# Gap, mass and stiffness from the motional resistance of a capacitive-gap resonator

## Statement

A clamped-clamped polysilicon beam is held at a dc bias $V_p$ between two fixed electrodes, one on each side. Each electrode faces the beam over an area $A$ across a vacuum gap $g$. A small ac voltage $v$ is applied to the drive electrode, which is the single port. The other electrode is grounded and balances the static force.

The model rests on these premises:

- The part of the beam between the electrodes moves as a rigid plate with displacement $x$, effective mass $m$, mechanical stiffness $k$ and damping coefficient $b$.
- Beam and electrodes are ideal conductors, and each gap is a parallel-plate capacitor without fringing field.
- The motion is small, $|x|\ll g$ and $|v|\ll V_p$, and the stiffness $k_b$ under bias is positive.

**Motional resistance.** With $k_b$ the stiffness under bias, $\omega_s=2\pi f=\sqrt{k_b/m}$ and $Q=\omega_s m/b$,

$$R_m=\frac{b\,g^4}{\varepsilon_0^2A^2V_p^2}=\frac{\sqrt{k_b m}\;g^4}{Q\,\varepsilon_0^2A^2V_p^2},\qquad k_b=k-\frac{2\varepsilon_0AV_p^2}{g^3}.$$

At fixed $b$, $A$ and $V_p$, the resistance is proportional to $g^4$.

**Inversion.** Let $f_0^2$ be the intercept and $-S$ the slope of $f^2$ plotted against $V_p^2$, and let $P=R_mV_p^2Q/(2\pi f)$. Then

$$g=2\pi^2\varepsilon_0A\,S\,P,\qquad m=\frac{1}{16\pi^8\varepsilon_0^2A^2S^4P^3},\qquad k=4\pi^2f_0^2\,m.$$

## Problem

The following values were made for the exercise and rounded as readings are. The facing area is $A=$ 120 µm² per electrode. Find $g$, $m$ and $k$ with their standard uncertainties.

| $V_p$ (V) | $f$ (MHz) | $Q$ | $R_m$ (Ω) |
|---|---|---|---|
| 4 | 9.913 | 7900 | 22100 |
| 6 | 9.805 | 7900 | 9500 |
| 8 | 9.649 | 7700 | 5500 |
| 10 | 9.446 | 7600 | 3430 |

The standard uncertainties are $\sigma_f=$ 0.001 MHz for each frequency, $r_R=$ 2 % for each resistance, $r_Q=$ 1 % for each quality factor and $r_A=$ 1 % for the area. All these errors are independent, and the bias voltages are taken as free of error.

## Solution

Write $u_j=V_{p,j}^2$, with mean $\bar u$, and $D=\sum_j(u_j-\bar u)^2$. The unweighted least-squares line through the $N=4$ points gives

$$S=-\frac1D\sum_j(u_j-\bar u)f_j^2,\qquad f_0^2=\frac1N\sum_jf_j^2+S\bar u.$$

The result is $S=$ 0.1077 MHz²/V² and $f_0=$ 10.000 MHz.

The four rows give $P_j=$ 44.85, 43.86, 44.71 and 43.92 Ω V² s. Their geometric mean is $P=$ 44.33 Ω V² s.

The inversion formulas then yield:

| Parameter | Value | Relative standard uncertainty |
|---|---|---|
| gap $g$ | 100 nm | 1.5 % |
| effective mass $m$ | 4.97 × 10⁻¹³ kg | 4.1 % |
| stiffness $k$ | 1960 N/m | 4.1 % |

## Proof of the motional resistance

Count $x$ positive towards the drive electrode. The voltage across the drive gap has magnitude $V_p-v$, and that across the other gap is $V_p$. The electrostatic force on the beam is

$$F=\frac{\varepsilon_0A}{2}\left[\frac{(V_p-v)^2}{(g-x)^2}-\frac{V_p^2}{(g+x)^2}\right].$$

It vanishes at $x=0$, $v=0$, so the bias leaves the beam centred and both gaps equal to $g$. To first order in $x$ and $v$,

$$F=\frac{2\varepsilon_0AV_p^2}{g^3}\,x-\eta v,\qquad \eta=\frac{\varepsilon_0AV_p}{g^2}.$$

The first term lowers the stiffness from $k$ to $k_b$. The equation of motion becomes

$$m\ddot x+b\dot x+k_bx=-\eta v.$$

The charge on the drive electrode is $q=\varepsilon_0A(v-V_p)/(g-x)$. Its linearised time derivative is the current into the port,

$$i=\frac{\varepsilon_0A}{g}\,\dot v-\eta\dot x.$$

For time dependence $e^{i\omega t}$, where $i$ in the exponent and below is the imaginary unit, the second term contributes the motional admittance

$$Y_m=\frac{i\omega\eta^2}{k_b-m\omega^2+i\omega b}.$$

At $\omega_s=\sqrt{k_b/m}$ this equals $\eta^2/b$, which is real. Hence $R_m=b/\eta^2$. Inserting $\eta$ and $b=\sqrt{k_bm}/Q$ gives the stated formula.

The readings follow from the real part of the port admittance, to which the fixed capacitance $\varepsilon_0A/g$ contributes nothing:

$$\operatorname{Re}Y=\frac{\eta^2b}{b^2+(k_b/\omega-m\omega)^2}.$$

Its maximum is $1/R_m$ at $\omega_s$. It falls to half where $|k_b-m\omega^2|=\omega b$. The two positive solutions differ by $b/m$, so $Q$ is $\omega_s$ divided by this full width. ∎

## Proof of the inversion

Dividing $k_b$ by $4\pi^2m$ gives a straight line in $V_p^2$:

$$f^2=f_0^2-SV_p^2,\qquad f_0^2=\frac{k}{4\pi^2m},\qquad S=\frac{\varepsilon_0A}{2\pi^2mg^3}.$$

With $b=2\pi fm/Q$, the motional resistance gives

$$P=\frac{R_mV_p^2Q}{2\pi f}=\frac{mg^4}{\varepsilon_0^2A^2}.$$

For known $A$, the resistance data thus fix $mg^4$ and the frequency shift fixes $mg^3$. Neither separates gap from mass alone. In the product $SP=g/(2\pi^2\varepsilon_0A)$ the mass cancels, which gives $g$. Inserting this gap into $S$ gives $m$, and the intercept gives $k$. ∎

Separating gap from mass takes both relations, $m=\varepsilon_0A/(2\pi^2Sg^3)$ from the frequency shift and $m=\varepsilon_0^2A^2P/g^4$ from the resistance data, which are plotted against $g$ for $A=$ 120 µm² and the values of $S$ and $P$ obtained from the readings in the problem. Each curve alone allows a mass for every gap. They cross at $g=$ 100 nm and $m=$ 4.97 × 10⁻¹³ kg.

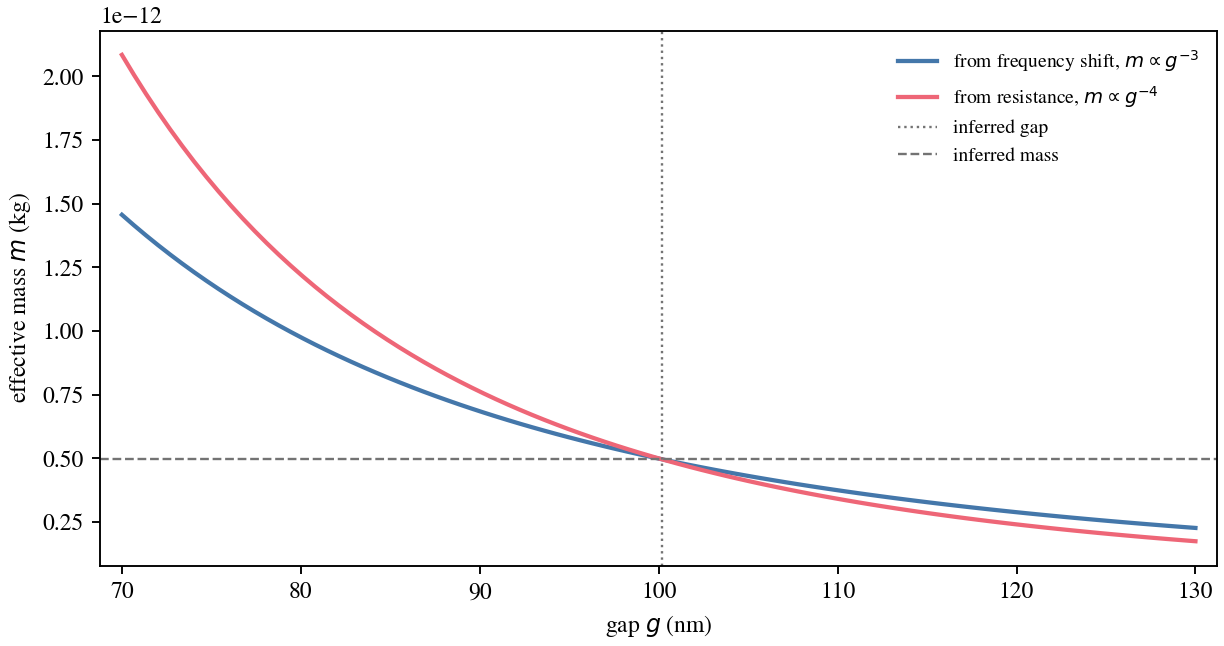

## Propagation of errors

Each inferred quantity $X$ is a constant times $A^{\alpha}S^{\beta}P^{\gamma}(f_0^2)^{\delta}$, with these exponents:

| $X$ | $\alpha$ | $\beta$ | $\gamma$ | $\delta$ |
|---|---|---|---|---|
| $g$ | 1 | 1 | 1 | 0 |
| $m$ | −2 | −4 | −3 | 0 |
| $k$ | −2 | −4 | −3 | 1 |

One frequency $f_j$ enters $S$, $P$ and $f_0^2$ together, so its three effects are added before squaring. Differentiating the fit formulas and the geometric mean gives

$$s_j=\frac{\partial\ln S}{\partial f_j}=-\frac{2(u_j-\bar u)f_j}{DS},\qquad p_j=\frac{\partial\ln P}{\partial f_j}=-\frac{1}{Nf_j},$$

$$h_j=\frac{\partial\ln f_0^2}{\partial f_j}=\frac{2f_j/N+\bar uSs_j}{f_0^2}.$$

Each $R_{m,j}$ and each $Q_j$ enters $\ln P$ with weight $1/N$. Summing the $N$ independent contributions gives the variance $(r_R^2+r_Q^2)/N$ of $\ln P$ from these readings. To first order in the errors,

$$\left(\frac{\sigma_X}{X}\right)^2=\alpha^2r_A^2+\gamma^2\,\frac{r_R^2+r_Q^2}{N}+\sigma_f^2\sum_j(\beta s_j+\gamma p_j+\delta h_j)^2.$$

For the mass, the square roots of the three terms are 2.0 % from the area, 3.4 % from resistance and quality factor, and 1.1 % from frequency. The second is the largest.

## Consistency of the data with the model

Each measured frequency lies within $\sigma_f$ of the fitted line. Each $P_j$ differs from $P$ by less than the relative uncertainty $\sqrt{r_R^2+r_Q^2}=$ 2.2 % of a single row.

At $V_p=$ 10 V and the measured $Q$, the inferred parameters return $R_m=$ 3460 Ω, against the reading of 3430 Ω. Putting $k$ in place of $k_b$ at the same $Q$ would multiply the computed resistance by $\sqrt{k/k_b}=$ 1.06.